Appendix. A lost factor of two in the Auger parameter shift

The attempt in lines (W1) to (W3) below is wrong. It concludes that the modified Auger parameter changes between two solids by the change in extra-atomic relaxation energy, whereas its own premises give twice that change.

Conventions and premises

Let E₁ be the energy of a solid with one core hole, and E₂ its energy with the two holes left by the Auger decay of that hole. Both are counted from the ground state, with the removed electrons placed at a common reference level. Photoemission and decay are treated as separate steps. The binding energy is then E_B = E₁, the Auger kinetic energy above the reference level is E_K = E₁ − E₂, and the modified Auger parameter is

α′ = E_K + E_B = 2E₁ − E₂.   (1)

Raising the reference level by w adds w to E₁ and 2w to E₂. Charging the sample to a uniform potential φ, the same while both lines are recorded, does likewise with w = eφ, where e is the elementary charge. Neither operation alters α′.

The symbol Δ denotes a change from one environment to another for the same element, transition and multiplet component. Four premises are used.

(a) The intra-atomic contributions A₁ and A₂ to E₁ and E₂, which include intra-atomic relaxation and the direct repulsion of the two holes, are the same in both environments.

(b) The ground-state potential of the surroundings adds the same energy P to each hole, whichever level it occupies.

(c) Each hole has charge +e and sits on the emitting atom. The surroundings respond linearly: a charge q on the atom induces there a potential −gq, with the same coefficient g for all levels.

(d) This response is complete in both the one-hole and the two-hole state.

The work done against the induced potential in building up one hole defines the extra-atomic relaxation energy R:

∫₀ᵉ (−gq) dq = −ge²/2 = −R.   (2)

The one-hole energy is therefore

E₁ = A₁ + P − R.   (3)

The wrong attempt

The faulty argument runs as follows. Each of the two final holes polarises the surroundings and lowers the energy by R. Each also feels the potential −ge induced by the other. A polarisation energy is half the charge times the induced potential, as in (2), and a pair must be counted once, so the mutual energy is taken to be

M = ½ e(−ge) = −R.   (W1, wrong)

The two-hole energy becomes

E₂ = A₂ + 2P − 2R + M = A₂ + 2P − 3R,   (W2, wrong)

and insertion in (1), together with (3), gives

α′ = 2A₁ − A₂ + R, so that Δα′ = ΔR.   (W3, wrong)

The symptom

P has dropped out of (W3), so a test of independence from charging does not expose the mistake. A test of bookkeeping does, because the energy of a charge cannot depend on how it is divided on paper. Divide a single hole into n equal parts on the same site. Each part has the polarisation energy −R/n², and the rule behind (W1) gives each of the n(n − 1)/2 pairs a further −R/n². The relaxation energy of the hole would be

[n + n(n − 1)/2] R/n² = (n + 1)R/(2n).   (4)

This equals R for n = 1, falls to 3R/4 for n = 2 and tends to R/2 for large n, although the charge is the same throughout. The defect is also visible in (W2), where doubling the charge triples a relaxation energy that (2) makes quadratic in charge.

The faulty line

The error is in (W1). The factor ½ in (2) arises because the induced potential grows from zero together with the charge. When the second hole is created, the potential induced by the first is already present at full strength, so

M = ∫₀ᵉ (−ge) dq = −ge² = −2R.   (5)

Equivalently, the energy −g(q₁ + q₂)²/2 of two charges contains the cross term q₁q₂ twice. The prefactor ½ already counts the pair once, and (W1) discards one of the two terms in addition. With −2R/n² for each pair, the sum in (4) becomes [n + n(n − 1)]R/n² = R for every n, and the symptom disappears.

The mended derivation

Building up the whole charge 2e gives

E₂ = A₂ + 2P + ∫₀²ᵉ (−gq) dq = A₂ + 2P − 4R.   (6)

From (3), (6) and premise (a), the two lines shift by

ΔE_B = ΔP − ΔR,   ΔE_K = −ΔP + 3ΔR.   (7)

Their sum is the result, valid under premises (a) to (d):

Δα′ = 2ΔR.   (8)

The final-state contribution to ΔE_B is thus −ΔR = −Δα′/2. The initial-state contribution is ΔP = ΔE_B + Δα′/2, which contains ΔE_B and so requires a common energy reference for the two samples.

Size of the error for Cu and Cu₂O

Take the Cu 2p₃/₂ (L₃) hole and its L₃VV decay, and let Δ mean oxide minus metal. As a model, place the holes at the centre of a spherical cavity of radius a in a continuum of relative permittivity ε. Outside the cavity the displacement field of one hole is D = e/(4πr²), and the medium lowers the field energy by

R = ∫ₐ^∞ [D²/(2ε₀)] (1 − 1/ε) 4πr² dr = K(1 − 1/ε),   (9)

where K = e²/(8πε₀a) and ε₀ is the vacuum permittivity.

The metal is modelled as a perfect conductor, with 1/ε = 0. The nuclei are held fixed, so the oxide is described by its high-frequency dielectric constant, ε = 7.11 (compiled value, He 2017). An assumed radius a = 1.0 Å is used for both, and the energies that follow belong to this model. Equation (9) gives R = 7.20 eV for the metal and R = 6.19 eV for the oxide, with

ΔR = −K/ε = −1.01 eV.

The two derivations then compare as follows.

Two-hole relaxation energy, metal: mended 28.8 eV, wrong 21.6 eV.
Two-hole relaxation energy, oxide: mended 24.7 eV, wrong 18.6 eV.
Relaxation part of ΔE_K: mended −3.04 eV, wrong −2.03 eV.
Auger parameter shift Δα′: mended −2.03 eV, wrong −1.01 eV.

The wrong formula predicts half the shift. Used in reverse on the model's shift of −2.03 eV, it doubles the magnitude of ΔR and makes ΔP too low by 1.01 eV. Passed through (9), that doubled value returns a dielectric constant of 3.56, half the one put in.

The mended shift 2ΔR = −2K/ε is compared with the wrong shift ΔR = −K/ε as the dielectric constant of the oxide is varied, with the metal kept a perfect conductor and the radius fixed at a = 1.0 Å. Both fall in magnitude as 1/ε and differ by a factor of two throughout. The horizontal line at the model's shift of −2.03 eV therefore meets the mended curve at the value for Cu₂O, ε = 7.11, but the wrong curve at ε = 3.56.

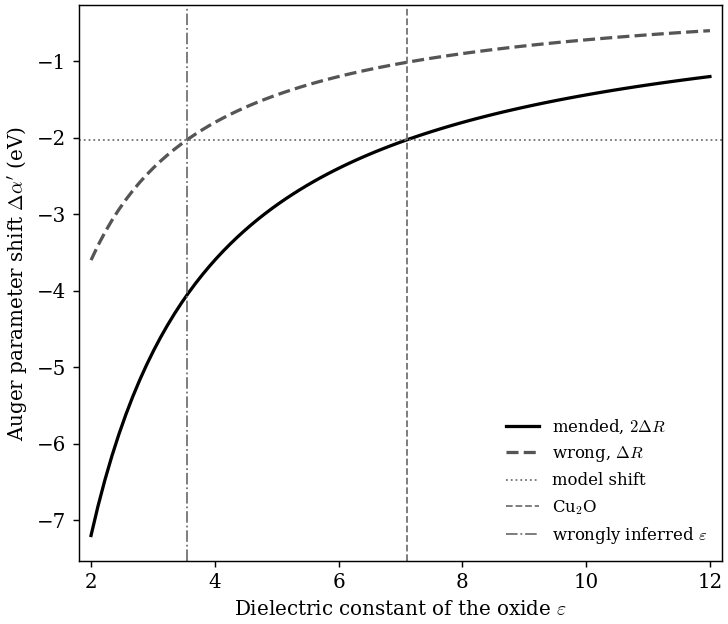

Caution about valence holes

Both final holes of the L₃VV transition lie in valence levels, so premises (a) to (c) are here assumptions about bonding electrons. To relax them, let E_v be the one-hole energy of each of two equivalent valence holes, F their repulsion without extra-atomic screening, and −2R_v their mutual polarisation energy. Then E₂ = 2E_v + F − 2R_v, and (1) gives

Δα′ = 2ΔR_v + 2δ − ΔF,   with δ = ΔE_B − ΔE_v.   (10)

Under premises (a) to (d), R_v = R and E_v = A_v + P − R, where A_v is the intra-atomic part. Then δ = −ΔA_v, and since A₂ = 2A_v + F is unchanged, 2δ − ΔF = 0, which recovers (8).

In the cavity model, let each valence hole be a uniform spherical shell of radius s < a about the centre. By Gauss's law its field in the medium is that of a point charge, so R_v = R, while F = e²/(4πε₀s). Take an assumed s = 0.5 Å in the metal and an assumed expansion of 2 percent in the oxide. Then ΔF = −0.565 eV, and with δ = 0 the shift is Δα′ = −1.46 eV. Halving it underestimates the magnitude of ΔR by 28 percent.

If instead ΔF = 0 and the core and valence levels shift unequally by δ = −ΔR/2 = 0.506 eV, equation (10) gives Δα′ = ΔR, the same number as the wrong line (W3). An L₃VV shift alone therefore cannot test the factor of two. With R_v = R, half of that shift equals ΔR + δ − ΔF/2, and it measures the change in relaxation energy when δ − ΔF/2 vanishes.